# How strongly does a propagator respond to a tilted exponent?

**Problem.** A two-level propagator is written $Y=e^{\Omega}$. At one instant $\Omega=i\theta\sigma_z$, and its time derivative is $\Omega'=i\sigma_x$, with $\sigma_x,\sigma_y,\sigma_z$ the Pauli matrices and time dimensionless. Find the size of $Y'$ for (a) $\theta=3\pi/4$, (b) $\theta=\pi$ and (c) $\theta=3\pi/2$, which is not drawn.

**Method.** Build the exponential up gradually, with $s$ running from 0 to 1:

$$F(s)=(\partial_t e^{s\Omega})\,e^{-s\Omega},\qquad \frac{dF}{ds}=e^{s\Omega}\,\Omega'\,e^{-s\Omega}.$$

The right-hand side is $\Omega'$ rotated about $z$ through an angle $2\theta s$. So $F=i(F_x\sigma_x+F_y\sigma_y)$ moves through the plane at unit speed while its heading turns steadily. Since $Y'=F(1)\,Y$ and $Y$ is unitary, the size (spectral norm) of $Y'$ is the straight-line distance from the origin to the path's end.

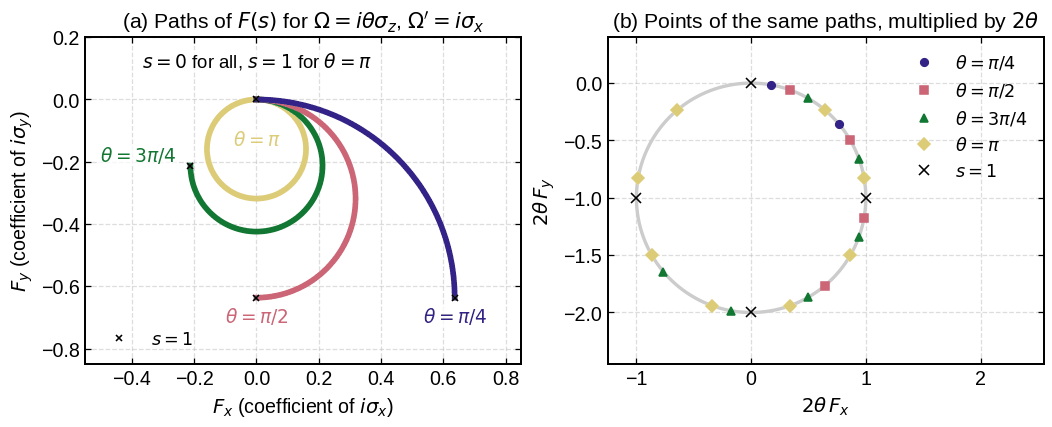

**Solution.**

*Check the speed.* Unit speed for $0\le s\le1$ means that every path in panel (a) has length 1. The yellow circle reaches down to about $-0.32$, so its circumference is $\pi\times0.32\approx1.0$.

**(a)** Read both coordinates of the cross that ends the green path. Pythagoras gives $\|Y'\|\approx0.30$: a path of length 1 has achieved a displacement of less than a third.

**(b)** Find the cross for the yellow path. Its position gives $\|Y'\|=0$. Every stretch of the path is cancelled by the one opposite, so $Y'$ carries no trace of the tilt, and $\Omega'$ cannot be recovered from it.

**(c)** In panel (b), multiplying by $2\theta$ puts all paths on one circle, where $\theta$ only sets the angle travelled, $2\theta$. For $\theta=3\pi/2$ that is one and a half turns, ending at the lowest cross. Divide its distance from the origin by $2\theta=3\pi$:

$$\|Y'\|\approx0.21.$$

The response has returned. The derivative can be inverted again here, beyond the isolated failure at $\theta=\pi$.